Dear colleague,

The phonon-limited resistivity of your electrolyte-gated graphene depends on where the temperature lies relative to the Bloch--Gr\"uneisen temperature
\begin{equation}
T_{BG}=\frac{2\hbar v_s k_F}{k_B},\qquad k_F=\sqrt{\pi n}.
\label{tbg}
\end{equation}
Here $n$ is the sheet density of electrons and $v_s$ the speed of longitudinal acoustic (LA) phonons. A degenerate electron scattered across its Fermi circle exchanges a phonon of wavevector at most $2k_F$, so $k_BT_{BG}$ is the largest phonon energy involved. The two limits are
\begin{equation}
\rho=\frac{\pi D^2k_BT}{4e^2\hbar\rho_m v_s^2v_F^2}\qquad (T\gg T_{BG}),
\label{high}
\end{equation}
\begin{equation}
\rho=\frac{2\pi^{5/2}D^2(k_BT)^4}{15\,e^2\hbar^4\rho_m v_s^5v_F^2\,n^{3/2}}\qquad (T\ll T_{BG}).
\label{low}
\end{equation}
The first is linear in $T$ and independent of density; the second scales as $T^4n^{-3/2}$. I derive both limits twice, first by following the electrons and then by following the sound waves.

\subsection*{Premises and conventions}

The charge of an electron is $-e$ with $e>0$. The conduction band is $\varepsilon=\hbar v_Fk$, with two spins and two valleys, hence fourfold degeneracy and $n=k_F^2/\pi$. The sheet has mass per area $\rho_m$ and area $A$. One isotropic LA branch, $\omega=v_sq$, shifts the electron energy by $D$ times the local dilatation. The coupling $D$ is a constant that multiplies the total potential felt by an electron, so no further screening factor appears. Scattering stays within a valley, and the overlap of two band states whose directions differ by $\varphi$ gives the factor $\cos^2(\varphi/2)$.

The Fermi energy is $E_F=\hbar v_Fk_F$, and I take $k_BT\ll E_F$ and $2v_s\ll v_F$. The second condition means $k_BT_{BG}\ll E_F$, so both states of a collision lie at radius $k_F$ to leading order, and $q=2k_F\sin(\varphi/2)$. The phonons are held in equilibrium with the occupation $N=1/(e^{\hbar\omega/k_BT}-1)$. The symbol $\rho$ denotes the resistivity due to these phonons alone.

\subsection*{First derivation: the electrons' Boltzmann equation}

Let the field $E$ point along $x$ and let $\theta$ be the angle of $\mathbf k$ from $x$. To first order in the field, write
\begin{equation}
f=f_0+\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\chi(\varepsilon)\cos\theta .
\end{equation}
Let $P_{kk'}$ be the equilibrium rate of transitions from $\mathbf k$ to $\mathbf k'$, occupation factors included. Detailed balance makes it symmetric, and the linearized steady-state equation becomes
\begin{equation}
eEv_F\left(-\frac{\partial f_0}{\partial\varepsilon}\right)
=-\frac{1}{k_BT}\sum_{k'}P_{kk'}\left[\chi(\varepsilon)-\cos\varphi\,\chi(\varepsilon')\right].
\label{boltz}
\end{equation}
The factor $\cos\varphi$ arises from averaging $\cos\theta'$ over the two senses of deflection. The golden rule gives
\begin{equation}
P_{kk'}=f_0(\varepsilon)[1-f_0(\varepsilon')]\,\frac{2\pi}{\hbar}\,\frac{C_q}{A}\cos^2\frac{\varphi}{2}\,
\left[N\delta(\varepsilon'-\varepsilon-\hbar\omega)+(N+1)\delta(\varepsilon'-\varepsilon+\hbar\omega)\right],
\end{equation}
with $C_q=\hbar D^2q/(2\rho_mv_s)$, the squared coupling for a quantized displacement wave.

The function $\chi$ is constant in energy in both limits. For $T\gg T_{BG}$ the energy exchanged is small compared with $k_BT$. Each energy shell then relaxes by itself, and with $k$ set to $k_F$ its rate does not depend on energy.

For $T\ll T_{BG}$, split the bracket in Eq.~(\ref{boltz}) as
\begin{equation}
\chi(\varepsilon)-\cos\varphi\,\chi(\varepsilon')=[\chi(\varepsilon)-\chi(\varepsilon')]+(1-\cos\varphi)\chi(\varepsilon').
\end{equation}
Thermal phonons have $q\sim k_BT/\hbar v_s$, so $1-\cos\varphi=q^2/2k_F^2$ is of order $(T/T_{BG})^2$. The first part redistributes electrons in energy without this small factor, and it vanishes when $\chi$ is constant. The energy-dependent part of $\chi$ is therefore smaller than its constant part by order $(T/T_{BG})^2$. Between the limits I adopt a constant $\chi$ as a trial form.

Now integrate Eq.~(\ref{boltz}) over $\varepsilon$. The symmetry of $P_{kk'}$ removes the redistribution term. The occupation integrals are
\begin{equation}
\int f_0(\varepsilon)[1-f_0(\varepsilon+\hbar\omega)]\,d\varepsilon=\hbar\omega(N+1),\qquad
\int f_0(\varepsilon)[1-f_0(\varepsilon-\hbar\omega)]\,d\varepsilon=\hbar\omega N .
\end{equation}
Absorption carries an extra $N$ and emission an extra $N+1$, so each contributes $\hbar\omega N(N+1)$. With the density of states per spin and valley, $\nu_1=k_F/(2\pi\hbar v_F)$, the integrated equation reads $eEv_F=-\chi/\tau$, where
\begin{equation}
\frac1\tau=\frac{\nu_1}{k_BT}\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\frac{2\pi}{\hbar}\,C_q\cos^2\frac{\varphi}{2}\,(1-\cos\varphi)\,2\hbar\omega N(N+1).
\label{rate}
\end{equation}
Use $\cos^2(\varphi/2)(1-\cos\varphi)=\frac12\sin^2\varphi$ and define
\begin{equation}
h(y)=\frac{y^2e^y}{(e^y-1)^2},\qquad
G(z)=\frac2\pi\int_0^\pi\sin^2\varphi\;h\!\left(z\sin\frac\varphi2\right)d\varphi .
\label{gdef}
\end{equation}
With $z=T_{BG}/T$, Eq.~(\ref{rate}) becomes
\begin{equation}
\frac1\tau=\frac{\pi\nu_1D^2k_BT}{2\hbar\rho_mv_s^2}\,G\!\left(\frac{T_{BG}}{T}\right).
\end{equation}
The current density is $j=-e\,(4\nu_1)\,v_F\chi/2=2e^2\nu_1v_F^2\tau E$, where the factor $1/2$ is the average of $\cos^2\theta$. Therefore
\begin{equation}
\rho=\frac{1}{2e^2\nu_1v_F^2\tau}
=\frac{\pi D^2k_BT}{4e^2\hbar\rho_mv_s^2v_F^2}\,G\!\left(\frac{T_{BG}}{T}\right).
\label{full}
\end{equation}
The density of states has cancelled: more final states raise the scattering rate by the same factor by which more carriers at the Fermi level raise the conductivity.

For $T\gg T_{BG}$, $h\to1$ and $G\to1$, which is Eq.~(\ref{high}). For $T\ll T_{BG}$, the factor $h$ confines the integral to small angles, where $\sin\varphi\simeq\varphi$. Putting $\varphi=2y/z$ gives
\begin{equation}
G\to\frac{16}{\pi z^3}\int_0^\infty\frac{y^4e^y}{(e^y-1)^2}\,dy=\frac{16}{\pi z^3}\,\frac{4\pi^4}{15}=\frac{64\pi^3}{15}\left(\frac{T}{T_{BG}}\right)^3 .
\label{glow}
\end{equation}
Inserting this and Eq.~(\ref{tbg}) into Eq.~(\ref{full}) gives Eq.~(\ref{low}).

\subsection*{Second derivation: damping of sound and balance of forces}

This route leaves the Boltzmann equation aside. It finds how strongly the electrons damp a classical sound wave, and then asks what momentum a drifting electron gas gives to the lattice.

A sound wave of displacement amplitude $a$ produces the potential $U\cos(\mathbf q\cdot\mathbf r-\omega t)$ with $U=Dqa$. Its matrix element for raising an electron from $\mathbf k$ to $\mathbf k+\mathbf q$ is $U/2$ times the band overlap. Subtracting the reverse transitions, the absorbed power per area is
\begin{equation}
p=4\hbar\omega\,\frac{2\pi}{\hbar}\,\frac{U^2}{4}\int\frac{d^2k}{4\pi^2}\cos^2\frac\varphi2\,
(f_k-f_{k+q})\,\delta(\varepsilon_{k+q}-\varepsilon_k-\hbar\omega).
\end{equation}
The difference of Fermi functions integrates over energy to $\hbar\omega$. For $k_BT$ and $\hbar\omega$ small compared with $E_F$ it acts as $\hbar\omega\,\delta(\varepsilon_k-E_F)$, and $v_s\ll v_F$ lets us drop $\hbar\omega$ from the remaining delta function. Both electron states then lie on the Fermi circle. Two points of the circle satisfy this condition, and
\begin{equation}
\int\frac{d^2k}{4\pi^2}\,\delta(\varepsilon_k-E_F)\,\delta(\varepsilon_{k+q}-E_F)
=\frac{k_F}{2\pi^2\hbar^2v_F^2\,q\,\sqrt{1-x^2}},\qquad x=\frac{q}{2k_F}<1 .
\end{equation}
The overlap factor is $\cos^2(\varphi/2)=1-x^2$. The energy of the wave per area is $\rho_m\omega^2a^2/2$. Dividing $p$ by this energy gives the damping rate
\begin{equation}
\gamma_q=\frac{2D^2k_F\,q}{\pi\hbar\rho_mv_F^2}\sqrt{1-x^2},
\label{gamma}
\end{equation}
and $\gamma_q=0$ for $q>2k_F$. The amplitude $a$ has cancelled, so the same rate applies to the energy of every mode.

Let the electrons now drift, with the distribution $f_0(\varepsilon_k-\hbar\mathbf k\cdot\mathbf u)$. An electron absorbing a phonon changes the argument by $\hbar\omega-\hbar\mathbf q\cdot\mathbf u$. Detailed balance therefore fixes the ratio of emission to absorption coefficients at $\exp[-\hbar(\omega-\mathbf q\cdot\mathbf u)/k_BT]$. It follows that the electrons drive each mode towards the Bose occupation at the shifted frequency:
\begin{equation}
\left.\frac{dN_q}{dt}\right|_{el}=-\gamma_q\left[N_q-N(\omega-\mathbf q\cdot\mathbf u)\right].
\end{equation}
Since the lattice holds $N_q$ at $N(\omega)$, electrons create phonons at the net rate $\gamma_q\,\mathbf q\cdot\mathbf u\,(-\partial N/\partial\omega)$, to first order in $\mathbf u$. Each phonon carries momentum $\hbar\mathbf q$. Averaging over directions of $\mathbf q$, the drag force per area is $\eta\mathbf u$ with
\begin{equation}
\eta=\frac{\hbar}{4\pi}\int_0^{2k_F}q^3\gamma_q\left(-\frac{\partial N}{\partial\omega}\right)dq .
\label{eta}
\end{equation}

Two further steps turn drag into resistivity. First, integration by parts over $\mathbf k$ shows that the drifted distribution carries the current $\mathbf j=-en\mathbf u$, although the band is linear. Second, in the steady state the field supplies the momentum lost, $-en\mathbf E=\eta\mathbf u$. Together these give
\begin{equation}
\rho=\frac{\eta}{n^2e^2}.
\label{drag}
\end{equation}

For $T\gg T_{BG}$, $-\partial N/\partial\omega\to k_BT/(\hbar\omega^2)$. Substituting $q=2k_Fx$ and using $\int_0^1x^2\sqrt{1-x^2}\,dx=\pi/16$,
\begin{equation}
\eta=\frac{D^2k_F\,k_BT}{2\pi^2\hbar\rho_mv_F^2v_s^2}\,8k_F^3\,\frac{\pi}{16}
=\frac{D^2k_F^4\,k_BT}{4\pi\hbar\rho_mv_F^2v_s^2}.
\end{equation}
Division by $n^2e^2=k_F^4e^2/\pi^2$ gives Eq.~(\ref{high}).

For $T\ll T_{BG}$, the thermal factor cuts the integral off at $q\ll k_F$, so $\sqrt{1-x^2}\to1$. With $y=\hbar v_sq/k_BT$,
\begin{equation}
\eta=\frac{D^2k_F}{2\pi^2\rho_mv_F^2}\,\frac{\hbar}{k_BT}\left(\frac{k_BT}{\hbar v_s}\right)^5\frac{4\pi^4}{15}
=\frac{2\pi^2D^2k_F\,(k_BT)^4}{15\,\hbar^4\rho_mv_F^2v_s^5}.
\end{equation}
Since $k_F/n^2=\sqrt\pi\,n^{-3/2}$, Eq.~(\ref{drag}) reproduces Eq.~(\ref{low}). Between the limits, the substitution $x=\sin(\varphi/2)$ turns Eq.~(\ref{eta}) into Eq.~(\ref{full}), so the two routes agree there as well.

\subsection*{Numbers for a model of your channel}

Take $n=10^{14}\,\mathrm{cm}^{-2}$, which is 1 electron per square nanometre. For the model I assume $v_F=1000$~km/s, $v_s=20$~km/s, $D=20$~eV and a sheet mass of 460~amu per square nanometre. Then $E_F=1.17$~eV and $T_{BG}=542$~K. At a density a hundred times lower, $T_{BG}$ would be 54.2~K.

At your density, 300~K thus lies below $T_{BG}$. The linear law would give 40.4~$\Omega$ per square there, whereas Eq.~(\ref{full}) gives 35.4~$\Omega$. At 20~K the $T^4$ law gives 0.0179~$\Omega$ and Eq.~(\ref{full}) gives 0.0176~$\Omega$. The two limiting laws, extended towards each other, cross at
\begin{equation}
T_\times=T_{BG}\left(\frac{15}{64\pi^3}\right)^{1/3},
\end{equation}
which is 106~K in the model. Expanding $h(y)=1-y^2/12+\dots$ in Eq.~(\ref{gdef}) also gives the approach to the linear law:
\begin{equation}
G=1-\frac1{24}\left(\frac{T_{BG}}{T}\right)^2+\dots
\end{equation}
Because $T_{BG}^2\propto n$, this first correction grows in proportion to density. A sweep of your gate at fixed temperature therefore changes the phonon resistivity even though the leading high-temperature term does not contain $n$.

How does the resistivity pass from the $T^4$ law to the linear law as the channel warms? The figure shows Eq.~(\ref{full}) and both limiting laws against temperature, with the density fixed at $n=1\,\mathrm{nm}^{-2}$ and the model values of $v_F$, $v_s$, $D$ and $\rho_m$ given above. The full result stays below both laws, bending away from the $T^4$ law around their crossing at $T_\times=106$~K and approaching the linear law at the warm end.

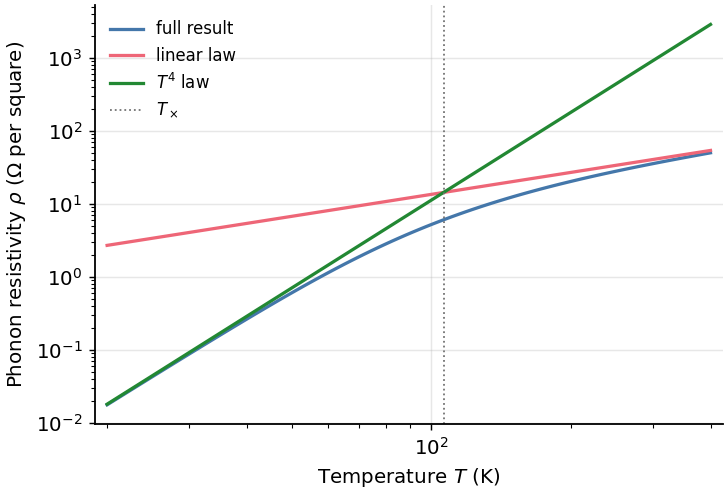

\subsection*{What each route assumes}

Both routes rest on the premises listed at the start: a linear isotropic band, degenerate electrons, slow sound, a constant coupling $D$, a single LA branch and equilibrium phonons. Both also treat the coupling to lowest order and take the electron states to be well defined between collisions. Their agreement therefore checks the algebra and the transport argument; it does not test these shared premises.

The first route assumes in addition that phonons are the scatterers that shape the distribution. It does not postulate the form of $\chi(\varepsilon)$ in the two limits, where the collision term itself makes $\chi$ constant. At intermediate temperature the constant is a trial form, and the function $G$ inherits that assumption.

The second route assumes the drifted distribution from the outset, at every temperature. Near the Fermi level its deviation from equilibrium is $(-\partial f_0/\partial\varepsilon)\,\hbar k_Fu_x\cos\theta$, which is the form of the first route with the constant $\chi=\hbar k_Fu_x$, so in the two limits the assumption is justified by the earlier argument. It is also justified at intermediate temperature if collisions among the electrons conserve total momentum and are much faster than momentum loss to phonons, because such collisions leave the drifted distribution stationary. In that case Eq.~(\ref{full}) holds across the whole crossover under the shared premises.